# Exchange self-energy and band widening with seven plane waves

## Model and conventions

Hartree atomic units are used, $\hbar=m_e=e^2/4\pi\epsilon_0=1$. At zero temperature, $N$ electrons, half of each spin, occupy a periodic cube of side $L$ and volume $\Omega=L^3$. The density $N/\Omega=3/(4\pi r_s^3)$ defines

$$k_F=(3\pi^2N/\Omega)^{1/3}=\frac{(9\pi/4)^{1/3}}{r_s}.$$

The plane waves have momenta $\mathbf k=q_0\mathbf n$, with $q_0=2\pi/L$ and $\mathbf n$ a vector of integers, and kinetic energies $\varepsilon_{\mathbf k}=k^2/2$. The interaction is $v(q)=4\pi/q^2$, and a uniform positive background is taken to cancel its $q=0$ component:

$$H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac1{2\Omega}\sum_{\mathbf q\ne0}\sum_{\mathbf k\mathbf k'\sigma\sigma'}v(q)\,c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma}.\tag{1}$$

The first closed shell, $N=2$, has a single occupied level and hence no bandwidth. The next, $N=14$, fills the central orbital $\mathbf n=0$ and the six outer orbitals $(\pm1,0,0)$, $(0,\pm1,0)$, $(0,0,\pm1)$. The model is Eq. (1) with every operator restricted to these seven orbitals.

## Solution in closed form

The 14-electron space consists of one state, the filled determinant $|\Phi\rangle$. The 13-electron space is spanned by the fourteen states $c_{\mathbf k\sigma}|\Phi\rangle$. No two of them share both total momentum and spin projection, and $H$ conserves both, so each is an eigenstate. Their energies are therefore diagonal elements of $H$.

With $\mathbf q=0$ excluded, an interaction term is diagonal when $\mathbf k+\mathbf q=\mathbf k'$ and $\sigma=\sigma'$. Reordering the fermion operators then gives minus the product of two occupation numbers $f_{\mathbf k\sigma}$:

$$E[f]=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}f_{\mathbf k\sigma}-\frac1{2\Omega}\sum_\sigma\sum_{\mathbf k\ne\mathbf k'}v(|\mathbf k-\mathbf k'|)\,f_{\mathbf k\sigma}f_{\mathbf k'\sigma}.$$

The quasiparticle energy $E_{\mathbf k}$ is the energy of $|\Phi\rangle$ minus that of $c_{\mathbf k\sigma}|\Phi\rangle$. Each pair occurs twice in the double sum, so

$$E_{\mathbf k}=\varepsilon_{\mathbf k}+\Sigma_x(\mathbf k),\qquad \Sigma_x(\mathbf k)=-\frac1\Omega\sum_{\mathbf k'\ne\mathbf k}^{\rm occ}v(|\mathbf k-\mathbf k'|).\tag{2}$$

No electron can be added, and the time-ordered Green's function is $G(\mathbf k,\omega)=1/(\omega-E_{\mathbf k}-i0^+)$, a single pole of unit weight. The exchange self-energy is thus the exact self-energy of this model. The $GW$ approximation reproduces it: without empty orbitals the polarizability vanishes, the screened interaction $W$ equals $v$, and $iGW$ reduces to Eq. (2).

The central orbital has six partners at squared distance $q_0^2$. An outer orbital has one at $q_0^2$, four at $2q_0^2$ and one at $4q_0^2$. Since $v(q_0)/\Omega=1/(\pi L)$,

$$\Sigma_x(0)=-\frac{6}{\pi L},\qquad \Sigma_x(q_0)=-\frac{1}{\pi L}\left(1+\frac42+\frac14\right)=-\frac{13}{4\pi L}.$$

The occupied width $E_{q_0}-E_0$ exceeds its free value $q_0^2/2$ by

$$\Delta_7=\frac{11}{4\pi L}=\frac{0.225}{r_s},\tag{3}$$

where $L=(56\pi/3)^{1/3}r_s$. For a general isotropic interaction the same count gives

$$\Delta_7=\frac{4\,[v(q_0)-v(\sqrt2\,q_0)]+[v(q_0)-v(2q_0)]}{\Omega}.\tag{4}$$

Any interaction that decreases with $q$ therefore widens the band, because the central orbital lies closer in momentum to its partners than an outer orbital does. An interaction independent of $q$ leaves the width unchanged.

## The infinite electron gas

For $L\to\infty$ at fixed density, the sum in Eq. (2) becomes an integral over the Fermi sphere, the singularity $1/q^2$ being integrable in three dimensions. With the empty plane waves restored to the basis, this integral is the self-energy to first order in $v$. Put $x=k/k_F$ and $y=k'/k_F$. The angular integration gives

$$\Sigma_x(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\frac{4\pi}{|\mathbf k-\mathbf k'|^2}=-\frac{k_F}{\pi x}\int_0^1y\ln\left|\frac{x+y}{x-y}\right|dy .$$

The last integrand has the antiderivative $xy+\tfrac12(y^2-x^2)\ln|(x+y)/(x-y)|$, which is continuous at $y=x$. Hence

$$\Sigma_x(k)=-\frac{2k_F}{\pi}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|.\tag{5}$$

The limits $F(0)=1$ and $F(1)=\tfrac12$ give the widening

$$\Delta_\infty=\Sigma_x(k_F)-\Sigma_x(0)=\frac{k_F}{\pi}=\frac{0.611}{r_s}.\tag{6}$$

Differentiating Eq. (5),

$$\frac{d\Sigma_x}{dk}=\frac1\pi\left[\frac{1+x^2}{2x^2}\ln\left|\frac{1+x}{1-x}\right|-\frac1x\right]\simeq\frac1\pi\left[\ln\frac{2}{|1-x|}-1\right]\quad(x\to1).\tag{7}$$

The slope diverges logarithmically at $k_F$. The density of states per volume, $k^2/(\pi^2\,dE_k/dk)$, consequently vanishes at the Fermi level in this approximation.

## Comparison at the density of aluminium

Aluminium is represented by a uniform gas with the given $r_s=2.07$. Then $k_F=0.927$ bohr$^{-1}$, and the 14-electron cube has $L=8.04$ bohr.

| Quantity | Seven plane waves | Infinite gas |
|---|---|---|
| Highest occupied momentum (bohr$^{-1}$) | 0.781 | 0.927 |
| Free width (eV) | 8.30 | 11.70 |
| $\Sigma_x$ at the band bottom (eV) | -6.46 | -16.06 |
| $\Sigma_x$ at the highest occupied level (eV) | -3.50 | -8.03 |
| Widening (eV) | 2.96 | 8.03 |
| Width with exchange (eV) | 11.27 | 19.73 |

Equations (3) and (6) share their sign and their $1/r_s$ scaling. Their ratio is independent of density:

$$\frac{\Delta_7}{\Delta_\infty}=\frac{11}{4(42\pi^2)^{1/3}}=0.369.$$

Part of the deficit arises because the outer orbitals lie inside the Fermi sphere, at $x_1=q_0/k_F=0.843$. Up to that momentum, Eq. (5) accumulates the fraction $2[1-F(x_1)]=0.577$ of $\Delta_\infty$. The remainder is the difference between the six-term sums and the integral.

The solution (2) holds unchanged when all orbitals with $|\mathbf n|\le m$, for integer $m$, are kept and filled. Along a cube axis it reads $\Sigma_x(jq_0)=-S_j/(\pi L)$, where

$$S_j=\sum_{|\mathbf n|\le m,\ \mathbf n\ne(j,0,0)}\frac1{|\mathbf n-(j,0,0)|^2}.$$

The axial widening in units of $\Delta_\infty$ is $(S_0-S_m)/(k_FL)$, with $k_FL=(3\pi^2N)^{1/3}$. The slope of $\Sigma_x$ over the last momentum step is $(S_{m-1}-S_m)/(2\pi^2)$, which equals $11/(8\pi^2)$ for seven orbitals.

| $m$ | $N$ | Axial widening / $\Delta_\infty$ | Last-step slope (atomic units) |
|---|---|---|---|
| 1 | 14 | 0.369 | 0.139 |
| 2 | 66 | 0.694 | 0.328 |
| 3 | 246 | 0.807 | 0.468 |

Over these three sizes the widening rises toward Eq. (6) and the slope grows. The slope is finite in each cube because the sums contain finitely many terms, with no momentum transfer below $q_0$.

## Effect of static screening

Assume the static Thomas–Fermi interaction $W(q)=4\pi/(q^2+\kappa^2)$ with $\kappa^2=4k_F/\pi$. The results below belong to this model of screening.

The seven filled orbitals cannot screen, so $W$ is inserted in place of $v$ in Eq. (1). With $s=\kappa^2/q_0^2$, Eq. (4) becomes

$$\Delta_7^{\rm scr}=\frac1{\pi L}\,\frac{22+7s}{(1+s)(2+s)(4+s)}.\tag{8}$$

For the infinite gas, take the static form of $GW$, the sum of a Coulomb-hole term and screened exchange. The Coulomb-hole term, $\tfrac12\int d^3q\,(W-v)/(2\pi)^3=-\kappa/2$, is independent of $k$ and drops out of the width and the slope. With $\lambda=\kappa/k_F$, screened exchange is

$$\Sigma_{sx}(k)=-\frac{k_F}{2\pi x}\int_0^1y\ln\frac{(x+y)^2+\lambda^2}{(x-y)^2+\lambda^2}\,dy .$$

Its limit at $x=0$ is $-(2k_F/\pi)[1-\lambda\arctan(1/\lambda)]$. Integrating by parts at $x=1$ and subtracting this limit gives

$$\Delta_\infty^{\rm scr}=\frac{k_F}{\pi}\left[1-2\lambda\arctan\frac1\lambda+\lambda\arctan\frac2\lambda-\frac{\lambda^2}{4}\ln\left(1+\frac4{\lambda^2}\right)\right].\tag{9}$$

A shift of $\mathbf k$ is equivalent to the opposite shift of the Fermi sphere, so the slope is an integral over the Fermi surface. With $\mu$ the cosine of the angle between $\mathbf k$ and $\mathbf k'$,

$$\left.\frac{d\Sigma_{sx}}{dk}\right|_{k_F}=\frac1\pi\int_{-1}^1\frac{\mu\,d\mu}{2-2\mu+\lambda^2}=\frac1\pi\left[\frac{2+\lambda^2}{4}\ln\left(1+\frac4{\lambda^2}\right)-1\right].\tag{10}$$

Here $2-2\mu=q^2/k_F^2$. The divergence in Eq. (7) thus comes from vanishing momentum transfer, and any $\kappa>0$ removes it.

At $r_s=2.07$ the parameters are $s=1.93$ and $\lambda=1.17$. Equation (10) gives a slope of 0.0479 atomic units, against the free-electron slope $k_F=0.927$. The widening falls from 2.96 to 0.559 eV for seven plane waves, and from 8.03 to 0.768 eV for the infinite gas. At this density the assumed screening cancels most of the exchange widening in both systems: 81% and 90%, respectively.

The reduction of the widening by screening is seen in the plot of $\Sigma(k)-\Sigma(0)$ at $r_s=2.07$, where $\Sigma$ is the bare $\Sigma_x$ of Eq. (5) or the screened $\Sigma_{sx}$ with $\lambda=1.17$. The bare curve passes through 8.03 eV at $k_F$ with a logarithmically divergent slope, while the screened one rises smoothly and reaches only 0.768 eV there. The points give the axial widening of the finite cubes at their highest axial momentum $mq_0$; for the bare interaction all three lie below the curve of the infinite gas.

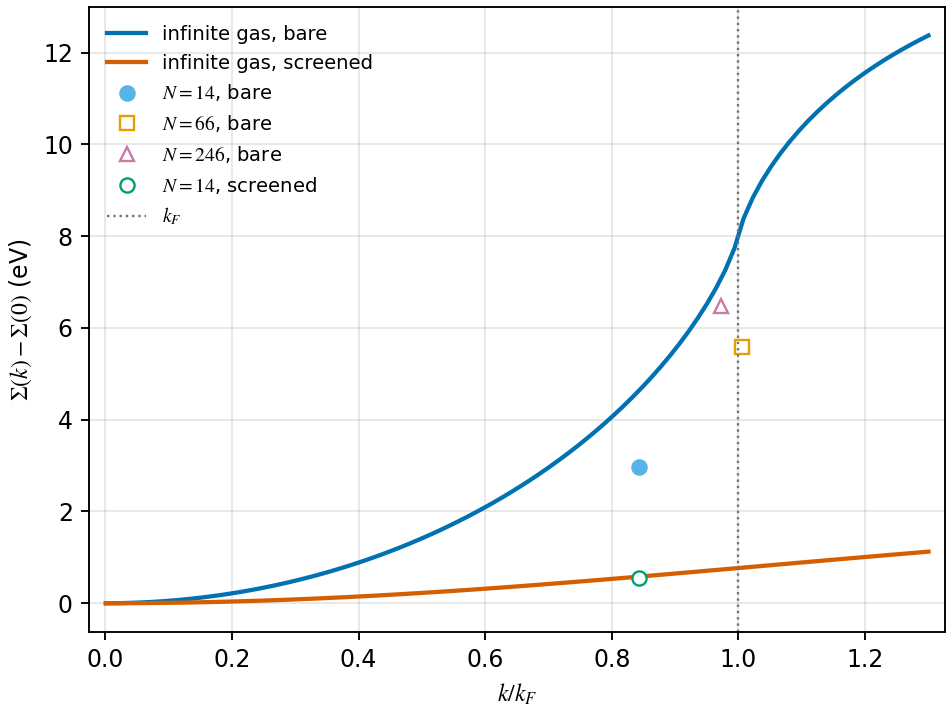

